\section*{Geometric trapping on inclined \{111\} planes: trenches and antiphase domains}

\subsection*{Statement}

A cubic film such as GaP lies on nearly exact Si(001), with its cube axes parallel to those of the substrate. Let $x$, $y$ and $z$ be distances along $[110]$, $[\bar110]$ and $[001]$. Two of the four \{111\} planes, $(11\bar1)$ and $(111)$, contain the $y$ direction. Going upwards, the first leans towards $+x$ and the second towards $-x$. Each makes with (001) the angle $\theta$ given by
\begin{equation}
\tan\theta=\sqrt2 ,\qquad \theta=54.7^{\circ}.
\label{angle}
\end{equation}

\textbf{Trench.} A trench runs along $y$, with a floor at $z=0$, vertical side walls at $x=0$ and $x=w$, and an opening at $z=h$. Consider defects that start on the floor and stay in planes of type $(11\bar1)$ or $(111)$. None of them, wherever it starts, can reach the opening if and only if
\begin{equation}
\frac{h}{w}>\tan\theta=\sqrt2 .
\label{trench}
\end{equation}
A defect that continues upwards then ends on a side wall. For $h\le\sqrt2\,w$, and for planes of either lean whose starting lines are spread evenly over the floor, the fraction stopped by the walls is
\begin{equation}
F=\frac{h}{\sqrt2\,w}.
\label{fraction}
\end{equation}
The other two planes, $(1\bar11)$ and $(\bar111)$, are not covered by this condition. They contain the $x$ direction, and a line in them can rise to the opening at fixed $x$.

\textbf{Antiphase domain.} Two antiphase boundaries start at the edges $x=0$ and $x=w$ of a terrace at $z=0$ and lean towards each other on $(11\bar1)$ and $(111)$. They meet, and the domain between them closes, at the height
\begin{equation}
H=\frac{w}{\sqrt2}.
\label{close}
\end{equation}
If the terraces are separated by equally spaced single steps of height $a/4$, where $a$ is the cubic lattice parameter, and the surface is tilted by $\alpha$ towards $[110]$, then
\begin{equation}
w=\frac{a}{4\tan\alpha},\qquad H=\frac{a}{4\sqrt2\,\tan\alpha}.
\label{offcut}
\end{equation}

\subsection*{Values}

A trench of width 100 nm needs walls higher than 141 nm. With walls of 100 nm, the stopped fraction from (\ref{fraction}) is 0.707.

The plot below shows the stopped fraction against the wall height $h$ for trenches of width 50, 100 and 200 nm, with starting lines spread evenly over the floor. Each curve rises linearly and reaches 1 at $h=\sqrt2\,w$, so a wider trench needs proportionally higher walls.

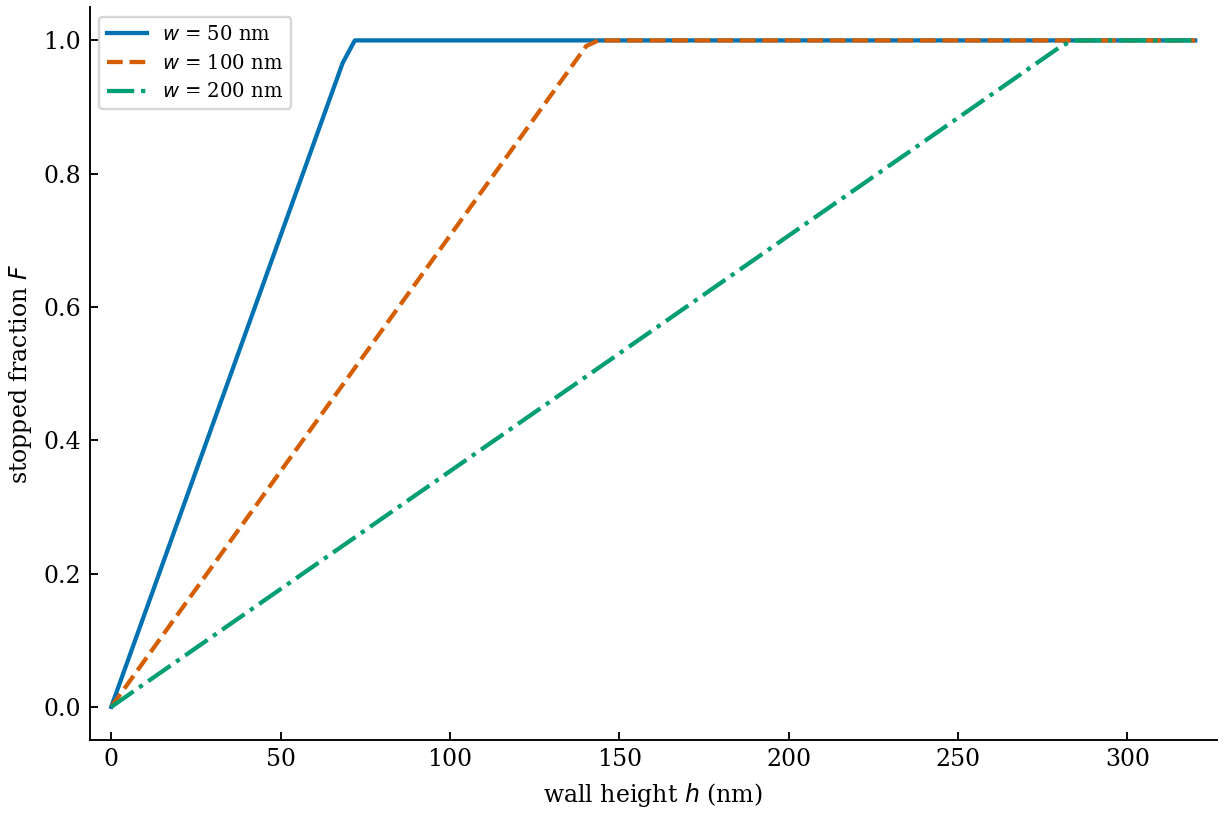

For the domains, take a model in which film and substrate share an assumed lattice parameter $a=0.54$ nm. Equation (\ref{offcut}) gives:

\begin{center}
\begin{tabular}{ccc}
offcut $\alpha$ (degrees) & terrace width $w$ (nm) & closing height $H$ (nm)\\
\hline
0.05 & 155 & 109\\
0.1 & 77.3 & 54.7\\
0.2 & 38.7 & 27.3\\
0.5 & 15.5 & 10.9
\end{tabular}
\end{center}

Conversely, closure within 30 nm requires an offcut of at least 0.182 degrees in this model.

\subsection*{Why a single step starts a boundary}

The diamond lattice consists of two face-centred cubic sublattices displaced by $(a/4)[111]$. Successive (001) layers are $a/4$ apart and belong to the two sublattices in turn. Let the first film layer consist of the same species on every terrace. Across a single step this species changes sublattice, so an antiphase boundary starts there. Across two successive single steps it returns to the original sublattice. The domains on the two sides of any one terrace therefore have the same phase, and they can join without a boundary once the domain between them has closed.

\subsection*{First derivation: equations of the planes}

The unit vectors along the three axes are
\begin{equation}
\hat x=\frac{1}{\sqrt2}(1,1,0),\quad
\hat y=\frac{1}{\sqrt2}(-1,1,0),\quad
\hat z=(0,0,1).
\end{equation}
In a cubic crystal the normal of $(hkl)$ is parallel to $[hkl]$. The scalar products of $(1,1,-1)$ with the three unit vectors are $\sqrt2$, $0$ and $-1$; those of $(1,1,1)$ are $\sqrt2$, $0$ and $1$. The planes are therefore
\begin{equation}
(11\bar1):\ \sqrt2\,x-z=c_1,\qquad
(111):\ \sqrt2\,x+z=c_2 ,
\label{planes}
\end{equation}
with constants $c_1$ and $c_2$. Both have a slope of magnitude $\sqrt2$ in the $xz$ plane, which proves (\ref{angle}). For $(1\bar11)$ the products are $0$, $-\sqrt2$ and $1$, and for $(\bar111)$ they are $0$, $\sqrt2$ and $1$. These two planes do not restrict $x$.

\textbf{Trench.} Let a defect start at $x=x_0$ on the floor, with $0\le x_0\le w$. On $(11\bar1)$ each of its points satisfies $x=x_0+z/\sqrt2$, whatever path it takes along $y$. Since $x\le w$ inside the trench,
\begin{equation}
z\le\sqrt2\,(w-x_0)\le\sqrt2\,w .
\label{bound}
\end{equation}
On $(111)$ the corresponding bound is $z\le\sqrt2\,x_0\le\sqrt2\,w$. If $h>\sqrt2\,w$, no defect reaches the opening. If $h\le\sqrt2\,w$, a plane $(11\bar1)$ starting at $x_0=0$ does reach it, at $x=h/\sqrt2\le w$. This proves (\ref{trench}).

For $h\le\sqrt2\,w$, the planes $(11\bar1)$ that meet the wall below the opening are those with $x_0>w-h/\sqrt2$. Their starting lines fill a width $h/\sqrt2$ of the floor. Division by $w$ gives (\ref{fraction}), and reflection in the middle of the trench gives the same fraction for $(111)$.

\textbf{Domain.} The boundaries through the two terrace edges are $z=\sqrt2\,x$ and $z=\sqrt2\,(w-x)$. The points between them satisfy
\begin{equation}
\frac{z}{\sqrt2}<x<w-\frac{z}{\sqrt2}.
\end{equation}
This interval has length $w-\sqrt2\,z$ and vanishes at $z=w/\sqrt2$, where $x=w/2$. That is (\ref{close}). The mean surface changes height by $a/4$ over each terrace width, so $\tan\alpha=(a/4)/w$. Solving for $w$ and inserting it in (\ref{close}) gives (\ref{offcut}).

\subsection*{Second derivation: counting atomic rows}

This route uses lattice translations in place of plane normals. Take one face-centred cubic sublattice. In a (001) layer its sites form rows along $y$, and neighbouring rows are joined by $(a/2)[110]$. Their spacing along $x$ is
\begin{equation}
s=\frac{a}{\sqrt2}.
\end{equation}
The next layer of the same sublattice lies $a/2$ higher. The translations $(a/2)[101]$ and $(a/2)[\bar101]$ lead to it, and their components along $x$ are $+s/2$ and $-s/2$.

The plane $(11\bar1)$ is spanned by $(a/2)[\bar110]$ and $(a/2)[101]$; the plane $(111)$ is spanned by $(a/2)[\bar110]$ and $(a/2)[\bar101]$. The first translation of each pair changes neither $x$ nor $z$. A defect in either plane must therefore move sideways by half a row spacing for every layer it climbs:
\begin{equation}
\tan\theta=\frac{a/2}{s/2}=\sqrt2 .
\end{equation}

\textbf{Domain.} Give each row a strip of width $s$, and let the terrace carry $N$ rows, so that $w=Ns$. In each new layer both edges of the domain move inwards by $s/2$, and one row is lost. The number of rows in layer $k$ is
\begin{equation}
N_k=N-k .
\end{equation}
No row is left at $k=N$, and the height there is
\begin{equation}
H=N\,\frac a2=\frac{w}{s}\,\frac a2=\frac{w}{\sqrt2}.
\end{equation}
A single step changes the height by $a/4$ over $N$ rows, hence
\begin{equation}
\tan\alpha=\frac{a/4}{Ns}=\frac{1}{2\sqrt2\,N},\qquad
H=\frac{Na}{2}=\frac{a}{4\sqrt2\,\tan\alpha}.
\end{equation}

\textbf{Trench.} Let the floor carry $N$ strips. A defect that starts at one wall and leans towards the other needs $2N$ layers to cross, because each layer moves it by half a strip. It arrives at the height
\begin{equation}
2N\,\frac a2=Na=\sqrt2\,w .
\end{equation}
Every other starting line is nearer to the wall towards which its plane leans and is stopped lower down. Walls higher than $\sqrt2\,w$ thus stop all these defects, and walls that are not higher let the first one through. If $h=m\,a/2$ with $m\le2N$, the planes stopped are those that start within $m/2$ strips of the wall they lean towards. Their fraction is $m/(2N)=h/(\sqrt2\,w)$.

\subsection*{What each route assumes}

\textbf{Both routes} take a cubic film without distortion, vertical trench walls along $[\bar110]$, and defects that stay in their \{111\} planes. For the domains they take straight, equally spaced single steps along $[\bar110]$ that all descend in the same sense, a first film layer of one species, and boundaries that start at terrace level and lean towards each other. Two boundaries that lean the same way are parallel: they keep their separation $w$ and do not meet.

\textbf{The first route} treats the planes as continuous surfaces and needs the rule that $[hkl]$ is normal to $(hkl)$ in a cubic crystal. It holds for any real $w$ and $h$. Atomic positions enter it through the step height $a/4$ alone.

\textbf{The second route} needs the translations of the face-centred cubic sublattice and no plane normal. It takes $w$ as a whole number of row spacings $a/\sqrt2$ and, for the stopped fraction, $h$ as a whole number of layer spacings $a/2$. For such dimensions its results coincide with those of the first route.